# Thermochemical floor on the energy cost per F atom

A remote plasma source turns a fluorine-bearing feed into F atoms. If it draws no net heat from its surroundings, an energy balance sets a lower limit on the electrical energy per delivered atom. For a feed that ends fully as F atoms and stable by-products, this limit is the reaction enthalpy divided by the number of F atoms produced. The minimum power is then proportional to the feed flow.

## 1. Premises and conventions

Draw a closed boundary around the plasma volume. It cuts the gas line at an inlet and at an outlet.

1. **Steady state.** Energy and matter inside the boundary do not change with time. The walls neither take up nor release fluorine or nitrogen.
2. **Electrical power.** The power $P$ enters through the boundary as electrical work. There is no other work apart from the flow work of the gas, which enthalpy includes.
3. **No net heat input.** The net heat flow $\dot Q$, counted positive when it leaves, satisfies $\dot Q\ge 0$. Emitted light counts as part of $\dot Q$.
4. **Gas streams.** Both streams are ideal-gas mixtures of neutral species. The feed enters at $T_0$ and the products leave at $T_1\ge T_0$. Each species has its internal levels populated thermally at the stream temperature. The chemical composition of the outlet need not be in equilibrium.
5. **Bulk motion.** The stream carries at least as much kinetic and potential energy per unit time out as in. The difference is $\dot K\ge 0$.
6. **Products.** Converted feed leaves as F, F$_2$ and, for an NF$_3$ feed, N$_2$.

Molar formation enthalpies refer to $T_0$, with F$_2$ and N$_2$ gas set to zero. The value for one mole of F atoms is $h_\mathrm F>0$, and the value for one mole of feed is $H_\mathrm M$. Thus $H_\mathrm M=0$ for F$_2$. Molar flows carry a dot, and $N_\mathrm A$ is the Avogadro constant.

## 2. Energy balance

The first law for a steady open system reads

$$
\dot H_\text{out}-\dot H_\text{in}+\dot K=P-\dot Q .
$$

In an ideal-gas mixture the enthalpy flow is a sum over species, $\dot H=\sum_i \dot n_i h_i(T)$. Add and subtract the outlet enthalpies at $T_0$:

$$
P=\underbrace{\sum_i\left(\dot n_i^\text{out}-\dot n_i^\text{in}\right)h_i(T_0)}_{\text{chemical}}
+\underbrace{\sum_i \dot n_i^\text{out}\left[h_i(T_1)-h_i(T_0)\right]}_{\text{sensible}}
+\dot Q+\dot K .
$$

The last two terms are non-negative by premise. The sensible term needs a proof.

## 3. The sensible term is non-negative

Write $\theta=k_\mathrm B T$. The enthalpy of one ideal-gas particle is its mean translational energy, plus its mean internal energy $u$, plus the flow work $pv=\theta$, where $v$ is the volume per particle.

The translational energy $\varepsilon$ has the Maxwell distribution, proportional to $\sqrt\varepsilon\,e^{-\varepsilon/\theta}$. Its mean is

$$
\frac{\int_0^\infty \varepsilon^{3/2}e^{-\varepsilon/\theta}\,d\varepsilon}{\int_0^\infty \varepsilon^{1/2}e^{-\varepsilon/\theta}\,d\varepsilon}=\frac32\,\theta .
$$

For internal levels $\varepsilon_j$ with degeneracies $g_j$,

$$
u=\frac{\sum_j g_j\varepsilon_j e^{-\varepsilon_j/\theta}}{\sum_j g_j e^{-\varepsilon_j/\theta}} .
$$

Differentiating a Boltzmann factor with respect to $\theta$ brings down $\varepsilon_j/\theta^2$. The quotient rule therefore gives

$$
\frac{du}{d\theta}=\frac{\langle\varepsilon^2\rangle-\langle\varepsilon\rangle^2}{\theta^2}\ge 0,
$$

because the numerator is a variance. The heat capacity per particle at constant pressure is thus

$$
c_p=k_\mathrm B\left(\frac32+1+\frac{du}{d\theta}\right)\ge\frac52\,k_\mathrm B .
$$

Integrating from $T_0$ to $T_1$ shows that each outlet particle carries a sensible enthalpy of at least $\tfrac52k_\mathrm B(T_1-T_0)\ge0$. All terms beside the chemical one are now known to be non-negative, so

$$
P\ \ge\ \sum_i\left(\dot n_i^\text{out}-\dot n_i^\text{in}\right)h_i(T_0).
$$

## 4. The chemical term for NF$_3$

Let the molar feed flow be $\dot n$, and let a fraction $x$ of it be converted, with $0<x\le1$. Suppose that each converted NF$_3$ molecule delivers on average $a$ free F atoms at the outlet, with $0<a\le3$. The other fluorine atoms leave as F$_2$. Conservation of nitrogen and fluorine fixes the overall reaction:

$$
\mathrm{NF_3}\;\rightarrow\;\tfrac12\,\mathrm{N_2}+a\,\mathrm F+\tfrac{3-a}{2}\,\mathrm{F_2}.
$$

Unconverted feed appears in both streams and cancels at $T_0$. The formation enthalpies of N$_2$ and F$_2$ are zero. The chemical term is therefore

$$
x\dot n\left(a\,h_\mathrm F-H_\mathrm{NF_3}\right).
$$

The choice of zero does not affect this result. Free atoms could serve as the zero instead of the elements in molecular form. That would shift each species' enthalpy by a fixed amount per contained atom, and the shifts cancel because the reaction conserves atoms.

The intermediates and collision processes inside the boundary do not appear either. Whatever part of $P$ exceeds the chemical term leaves through $\dot Q$, $\dot K$ or the sensible term.

## 5. Cost per atom

The delivered atom flow is $\dot N_\mathrm F=x\dot n a N_\mathrm A$. Divide the inequality for $P$ by it. The conversion $x$ cancels:

$$
\frac{P}{\dot N_\mathrm F}\ \ge\ w(a)=\frac{1}{N_\mathrm A}\left(h_\mathrm F-\frac{H_\mathrm{NF_3}}{a}\right).
$$

The derivative is

$$
\frac{dw}{da}=\frac{H_\mathrm{NF_3}}{N_\mathrm A a^2}.
$$

For a feed with $H_\mathrm{NF_3}<0$ the cost falls as $a$ rises, so its lowest value lies at the end of the range, $a=3$. There all fluorine from the converted feed leaves as atoms:

$$
w_\mathrm{NF_3}=\frac{3h_\mathrm F-H_\mathrm{NF_3}}{3N_\mathrm A}.
$$

The numerator is the enthalpy of $\mathrm{NF_3}\rightarrow\tfrac12\mathrm{N_2}+3\mathrm F$. If some of the atoms recombine to F$_2$ before the outlet, the energy spent on breaking up NF$_3$ is shared among fewer delivered atoms.

For an F$_2$ feed the reaction is $\mathrm{F_2}\rightarrow2\mathrm F$, with enthalpy $2h_\mathrm F$. If a fraction $x$ is dissociated at the outlet, the chemical term is $2x\dot n h_\mathrm F$ and the atom flow is $2x\dot nN_\mathrm A$. Hence

$$
w_\mathrm{F_2}=\frac{2h_\mathrm F}{2N_\mathrm A}=\frac{h_\mathrm F}{N_\mathrm A},
$$

whatever the value of $x$. Subtracting the two results gives

$$
w_\mathrm{NF_3}-w_\mathrm{F_2}=-\frac{H_\mathrm{NF_3}}{3N_\mathrm A}.
$$

The extra cost of an atom from NF$_3$ is one third of the energy needed to take one NF$_3$ molecule apart into N$_2$ and F$_2$.

## 6. Why the heat premise matters

The floor above rests on $\dot Q\ge0$. To see what this premise does, drop it and let the source draw a heat flow $\dot Q_\text{in}$ from surroundings at $T_0$. Take $T_1=T_0$ and full conversion. Let $\Delta H$ and $\Delta S$ be the changes in enthalpy and entropy between outlet and inlet streams, per mole of feed. The entropies are taken at the actual partial pressures.

The energy balance, with $\dot K\ge0$, gives

$$
P\ge\dot n\,\Delta H-\dot Q_\text{in}.
$$

The second law requires non-negative entropy production:

$$
\dot n\,\Delta S-\frac{\dot Q_\text{in}}{T_0}\ge0
\quad\Longrightarrow\quad
\dot Q_\text{in}\le \dot n\,T_0\,\Delta S .
$$

Together they yield

$$
P\ge\dot n\left(\Delta H-T_0\,\Delta S\right).
$$

For $\Delta S>0$ this limit lies below $\dot n\Delta H$. The enthalpy floor is therefore the limit for a source without net heat input, while the free-energy expression is the limit when heat may be drawn at $T_0$.

For $\dot Q=0$, $\dot K=0$ and $T_1=T_0$, the energy balance gives $P=\dot n\Delta H$. The entropy production is then $\dot n\Delta S$, so the second law permits this limiting case when $\Delta S\ge0$.

## 7. Minimum power from the feed flow

A flow in slm is a molar flow expressed as a gas volume. One slm is one litre per minute of ideal gas at a stated reference temperature $T_\mathrm s$ and pressure $p_\mathrm s$. For a volume flow $\dot V_\mathrm s$ under these conditions, the ideal-gas law gives

$$
\dot n=\frac{p_\mathrm s\dot V_\mathrm s}{RT_\mathrm s}.
$$

The temperature and pressure in the plasma do not enter this conversion. For full dissociation of F$_2$,

$$
P_\text{min}=2h_\mathrm F\,\dot n=\frac{2h_\mathrm F\,p_\mathrm s\dot V_\mathrm s}{RT_\mathrm s}.
$$

Doubling the feed flow doubles the minimum power.

If the atoms leave at $T_1>T_0$, the bound from section 3 sharpens the result. Two atoms leave per feed molecule, so

$$
P\ge P_\text{min}+2\dot nN_\mathrm A\,\frac52k_\mathrm B(T_1-T_0).
$$

Two consequences follow from the position of the boundary:

- **Mains power.** If the boundary also encloses the generator, $P$ becomes the power drawn from the mains. The same floor applies, provided that net heat still leaves the enlarged volume.
- **Downstream heat.** Move the outlet to a point where all atoms from an F$_2$ feed have recombined and the gas has cooled to $T_0$. Inlet and outlet enthalpies are then equal. With $\dot K=0$ and no further work input, $\dot Q=P$. The energy stored in the atoms is released as heat between the source and that point.

## 8. Illustration: pure F$_2$ at 2 slm

The calculation treats a model F$_2$ feed with an assumed atomic formation enthalpy $h_\mathrm F=$ 80 kJ/mol. The feed enters at $T_0=$ 300 K. The slm reference conditions are $T_\mathrm s=$ 273.15 K and $p_\mathrm s=$ 101325 Pa.

**Flow.** The molar feed flow is 1.49 mmol/s. Full dissociation delivers 1.79 × 10²¹ F atoms per second.

**Cost per atom.** The floor is $w_\mathrm{F_2}=$ 0.829 eV. For comparison, a model NF$_3$ feed with an assumed formation enthalpy of −130 kJ/mol has $w_\mathrm{NF_3}=$ 1.28 eV.

The floor for the NF$_3$ feed falls ever more slowly as $a$ rises. The plot shows $w(a)$ from section 5 for $h_\mathrm F=$ 80 kJ/mol and $H_\mathrm{NF_3}=$ −130 kJ/mol, with the floor for the F$_2$ feed as a horizontal line. Even at $a=3$, where all fluorine from the converted NF$_3$ leaves as atoms, the curve is still 0.449 eV above this line.

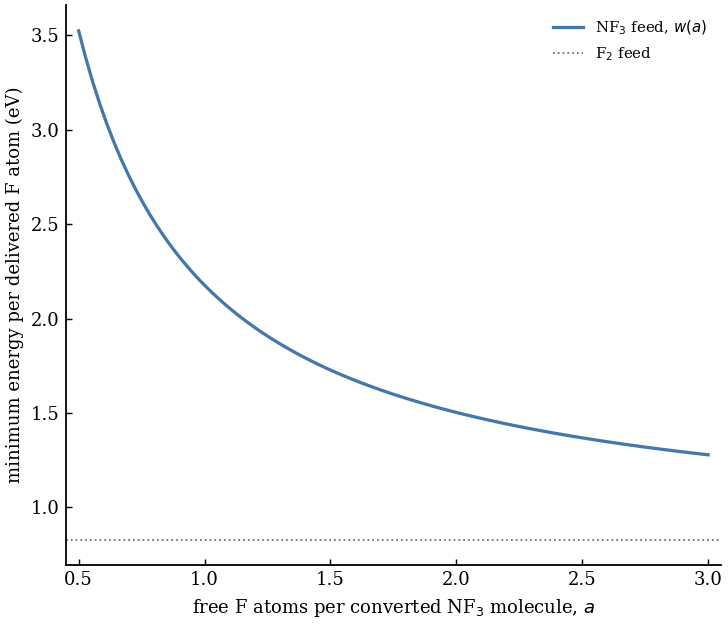

**Minimum power.** Full dissociation of the model F$_2$ feed requires

$P_\text{min}=$ 238 W.

**Hot outlet.** For an assumed outlet temperature $T_1=$ 800 K, the sensible enthalpy adds at least 30.9 W. The floor rises to 269 W.

**Heat budget.** Let an assumed power of 2000 W enter the plasma volume, and let the feed leave fully dissociated at this $T_1$. The energy spent per delivered atom is then 6.97 eV. At most 1730 W leaves through the walls and as light. The atoms carry 238 W out of the source as chemical enthalpy, which is released as heat when they recombine to F$_2$ downstream.